# Frequent collisions in the J-diffusion model: first correction to the Hubbard relation

## Statement

**Premises and symbols.** A rigid classical spherical top has moment of inertia $I$ and temperature $T$, and $k$ is Boltzmann's constant. It rotates freely between instantaneous collisions. These form a Poisson process of rate $b$. Each collision leaves the orientation unchanged and replaces the angular momentum $\mathbf J$ by a value drawn from the Maxwell distribution, independent of everything before.

For a unit vector $\mathbf u$ fixed in the top and a rank $l\ge 1$, define

$$C_l(t)=\langle P_l(\mathbf u(0)\cdot\mathbf u(t))\rangle,\qquad \tau_l=\int_0^\infty C_l(t)\,dt .$$

The correlation time of $\mathbf J$ is $\tau_J$. A tilde marks a Laplace transform, $\tilde f(s)=\int_0^\infty e^{-st}f(t)\,dt$. Two abbreviations are used throughout:

$$L=l(l+1),\qquad a=\frac{kT\,\tau_J^2}{I}.$$

Each Cartesian component of the angular velocity has mean square $kT/I$. Hence $\sqrt a$ is the root-mean-square angle, in radians, that free rotation about one axis covers in the time $\tau_J$.

**Closed form (Gordon).** For every collision rate $b>0$, with $F_l$ the thermally averaged free-rotor function,

$$\tilde C_l(s)=\frac{\tilde F_l(s+b)}{1-b\,\tilde F_l(s+b)},\qquad \tau_J=\frac1b .$$

**Hubbard limit.** If $a\to0$ at fixed $l$, then $\tau_l\tau_J\to I/(L\,kT)$.

**The assumption examined.** The limit assumes frequent collisions, $a\ll1$. When this is dropped and all other premises are kept, the ratio

$$R_l=\frac{L\,kT}{I}\,\tau_l\,\tau_J$$

is no longer 1. Its expansion is

$$R_l=1+(2L-1)\,a-(6L^2-9L+4)\,a^2+O(a^3),$$

and for every $a>0$ it obeys

$$1<R_l<1+(2L-1)\,a .$$

The Hubbard value is therefore a lower bound to the model's $\tau_l$, and the value with the first correction is an upper bound. For $l=1$ the correction is $3a$. For $l=2$, the rank seen by Raman scattering, it is $11a$.

## Proof of the closed form

The assumption $a\ll1$ is not used in this section.

**Angular momentum.** During free flight $\mathbf J$ is constant. After a collision it is uncorrelated with its earlier value. The normalised correlation function of $\mathbf J$ is thus the probability that no collision has occurred, $e^{-bt}$, and its integral is $\tau_J=1/b$.

**One free flight.** In a time $t$ the top turns through the angle $\omega t$ about a fixed axis, with $\omega=|\mathbf J|/I$. Let $D^l$ be the matrix of this rotation in the representation of rank $l$. Its average over isotropically distributed axes commutes with all rotations, so by Schur's lemma it is a multiple of the unit matrix. The trace fixes the multiple:

$$F_l(t)=\frac1{2l+1}\sum_{m=-l}^{l}\langle\cos m\omega t\rangle
=\frac1{2l+1}\sum_{m=-l}^{l}\left(1-\frac{m^2kT\,t^2}{I}\right)e^{-m^2kT\,t^2/2I}.$$

The second form follows from the Maxwell distribution of $\omega$, whose density is proportional to $\omega^2e^{-I\omega^2/2kT}$.

**Many flights.** The total rotation is a product of independent rotations, one for each flight. The average of its matrix is the product of the factors $F_l$. Poisson statistics give a weight $e^{-bt}b^n$ to $n$ collisions at specified times, so

$$C_l(t)=e^{-bt}\left[F_l(t)+b\int_0^tF_l(t_1)F_l(t-t_1)\,dt_1+\dots\right].$$

The Laplace transform turns the convolutions into powers:

$$\tilde C_l(s)=\sum_{n=0}^{\infty}b^n\,\tilde F_l(s+b)^{n+1}.$$

For $s\ge0$ the series converges, because $|F_l(t)|\le1$, with strict inequality on an interval, makes $b|\tilde F_l(s+b)|<1$. Its sum is the closed form.

## Where the assumption enters

At $s=0$ the closed form gives

$$\tau_l=\tau_J\,\frac{b\tilde F_l(b)}{1-b\tilde F_l(b)} .$$

The transform of $\cos m\omega t$ at $b$ is $b/(b^2+m^2\omega^2)$. With the dimensionless variable $x=m^2\omega^2\tau_J^2$ this means

$$b\tilde F_l(b)=\left\langle\frac1{1+x}\right\rangle,\qquad
1-b\tilde F_l(b)=\left\langle\frac{x}{1+x}\right\rangle .$$

Here and below, the brackets average over the Maxwell distribution of $\omega$ and over the $2l+1$ values of $m$ with equal weight.

The Hubbard limit replaces $1/(1+x)$ by 1 in both averages. This is the step that needs frequent collisions: the top must turn little between them. It leaves $\tau_l=\tau_J/\langle x\rangle$. The required mean is the product of

$$\langle\omega^2\rangle=\frac{3kT}{I},\qquad \langle m^2\rangle=\frac L3,$$

so $\langle x\rangle=La$ and $\tau_l\tau_J=\tau_J^2/(La)=I/(L\,kT)$.

## Proof of the correction

Without the replacement, the ratio is

$$R_l=\frac{\tau_l}{\tau_J}\langle x\rangle
=\frac{\langle x\rangle\,\langle 1/(1+x)\rangle}{\langle x/(1+x)\rangle}
=\langle x\rangle\left(\frac1{\langle x/(1+x)\rangle}-1\right).$$

**Moments.** The next two moments of the Maxwell distribution are

$$\langle\omega^4\rangle=15\left(\frac{kT}{I}\right)^2,\qquad
\langle\omega^6\rangle=3\cdot5\cdot7\left(\frac{kT}{I}\right)^3 .$$

The corresponding averages over $m$ are

$$\langle m^4\rangle=\frac{L(3L-1)}{15},\qquad
\langle m^6\rangle=\frac{L(3L^2-3L+1)}{21}.$$

Multiplication gives

$$\langle x^2\rangle=L(3L-1)a^2,\qquad \langle x^3\rangle=5L(3L^2-3L+1)a^3 .$$

**Upper bound.** Write $x$ as the product of $\sqrt{x/(1+x)}$ and $\sqrt{x(1+x)}$. The Cauchy–Schwarz inequality then gives

$$\langle x\rangle^2\le\left\langle\frac{x}{1+x}\right\rangle\left(\langle x\rangle+\langle x^2\rangle\right).$$

Inserted in the last form of $R_l$, this yields

$$R_l\le1+\frac{\langle x^2\rangle}{\langle x\rangle}-\langle x\rangle
=1+(3L-1)a-La=1+(2L-1)a .$$

Equality would require $1+x$ to be constant wherever $x>0$. The spread of $\omega$ excludes this, so the inequality is strict.

**Lower bound.** Let $x'$ be an independent copy of $x$. Then

$$\langle x\rangle\left\langle\frac1{1+x}\right\rangle-\left\langle\frac{x}{1+x}\right\rangle
=\frac12\left\langle\frac{(x-x')^2}{(1+x)(1+x')}\right\rangle>0 .$$

The numerator of $R_l$ therefore exceeds its denominator, and $R_l>1$.

**The expansion.** The identity

$$\frac{x}{1+x}=x-x^2+x^3-\frac{x^4}{1+x}$$

has a last term between 0 and $x^4$ in magnitude. Since $\langle x^4\rangle$ is finite and proportional to $a^4$,

$$\frac{\langle x/(1+x)\rangle}{\langle x\rangle}=1-(3L-1)a+5(3L^2-3L+1)a^2+O(a^3).$$

Taking the reciprocal and subtracting $La$ gives the stated series. Its second coefficient is $(3L-1)^2-5(3L^2-3L+1)=-(6L^2-9L+4)$.

Dropping the negative term $-x^4/(1+x)$ also produces a second lower bound, valid for every $a>0$:

$$R_l\ge\frac1{1-(3L-1)a+5(3L^2-3L+1)a^2}-La .$$

It agrees with the series through order $a^2$.

**Two contributions.** The first correction is a difference. The fourth moment of the free-rotor motion contributes $+(3L-1)a$ through the denominator $1-b\tilde F_l(b)$. The numerator $b\tilde F_l(b)$ contributes $-La$. For $l=2$ these are $17a$ and $-6a$, so both must be kept to obtain $11a$.

## Evaluation for rank two

The average over $\omega$ can be carried out at any $a$. For $m\ne0$ put $\kappa=1/(m^2a)$. Then

$$\left\langle\frac1{1+x}\right\rangle_{m}=g(\kappa)=\kappa\left[1-\sqrt{\frac{\pi\kappa}2}\;e^{\kappa/2}\,\mathrm{erfc}\sqrt{\frac\kappa2}\,\right].$$

This follows by writing $\omega^2=y^2kT/I$, splitting $y^2/(\kappa+y^2)=1-\kappa/(\kappa+y^2)$, and using

$$\int_0^\infty\frac{e^{-y^2/2}}{\kappa+y^2}\,dy=\frac{\pi}{2\sqrt\kappa}\,e^{\kappa/2}\,\mathrm{erfc}\sqrt{\frac\kappa2}.$$

The five values of $m$ then give

$$b\tilde F_2(b)=\frac15\left[1+2g\!\left(\frac1a\right)+2g\!\left(\frac1{4a}\right)\right],\qquad
R_2=6a\,\frac{b\tilde F_2(b)}{1-b\tilde F_2(b)} .$$

The parameter $a$ is varied at fixed rank $l=2$, and the closed-form $R_2$ is plotted with its two bounds, the Hubbard value 1 and the first correction $1+11a$. The closed form follows the first correction at small $a$, then falls increasingly below it while moving further above the Hubbard value.

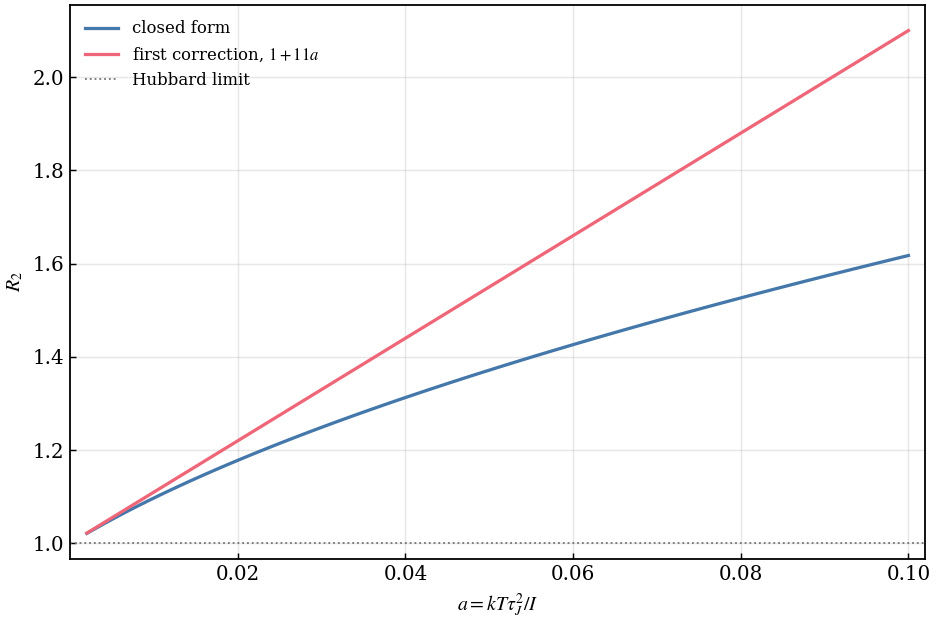

## Size of the correction in a model of SF₆

**The model.** The molecule is represented by a regular octahedron with six fluorine atoms of mass 19.0 amu at an assumed distance of 1.60 Å from the central sulfur atom. Four atoms lie off any chosen fourfold axis, so $I=4m_\mathrm Fr^2$. The temperature is 250 K. The NMR reading is represented by an assumed $\tau_J$ of 0.10 ps. All results below belong to this model.

The Raman time $\tau_2$ is taken from a band of $E_g$ symmetry, with vibrational relaxation already separated off. The antisymmetric square of $E_g$ is $A_{2g}$, whereas rotations belong to $T_{1g}$. First-order Coriolis coupling within the $E_g$ pair therefore vanishes, and the polarisability derivative is a rank-two tensor fixed in the top. Its orientational correlation function is $C_2$.

**The result.** The thermal rotation time is $\sqrt{I/kT}$ = 0.967 ps, which gives $a$ = 0.0107. The Hubbard relation predicts $\tau_2$ = 1.56 ps. The first correction, $11a$, raises this by 11.8 % to 1.74 ps. The closed form gives 1.72 ps, an increase of 10.3 %.

The bounds confirm this value without the error function: they place $R_2$ between 1.085 and 1.118, and the closed form gives 1.103.

Two further assumed values of $\tau_J$ show how the correction grows at the same $I$ and $T$. Times are in picoseconds.

| $\tau_J$ | $a$ | $\tau_2$, Hubbard | $\tau_2$, first correction | $\tau_2$, closed form | $11a$ in % | $R_2-1$ in % |
|---|---|---|---|---|---|---|
| 0.05 | 0.00267 | 3.12 | 3.21 | 3.21 | 2.94 | 2.83 |
| 0.10 | 0.0107 | 1.56 | 1.74 | 1.72 | 11.8 | 10.3 |
| 0.20 | 0.0427 | 0.780 | 1.15 | 1.04 | 47.0 | 32.9 |

**A sufficient condition.** The upper bound turns a tolerance into a condition on $\tau_J$. The relative excess $R_l-1$ stays below $\delta$ whenever

$$\tau_J\le\sqrt{\frac{\delta\,I}{(2L-1)\,kT}} .$$

For $l=2$ and a tolerance of 5 %, the model satisfies this up to $\tau_J$ = 0.0652 ps.

## Consequence for comparing Raman and NMR times

Suppose $\tau_l$ is known and the Hubbard relation is used to infer the angular-momentum time. The inferred value is

$$h=\frac{I}{L\,kT\,\tau_l}=\frac{\tau_J}{R_l}.$$

Because $R_l>1$, this is shorter than the model's $\tau_J$. The first correction repairs it to leading order:

$$\tau_J=h\left[1+(2L-1)\frac{kT\,h^2}{I}+O(a^2)\right].$$

Here $a$ has been replaced by $kT\,h^2/I$, which changes the bracket at order $a^2$.

In the model with $\tau_J$ = 0.10 ps, the closed-form $\tau_2$ leads to $h$ = 0.0906 ps. The corrected formula returns 0.09939 ps. The gap between $h$ and the NMR time thus arises here from the finite rotation between collisions, while every collision still randomises $\mathbf J$ completely.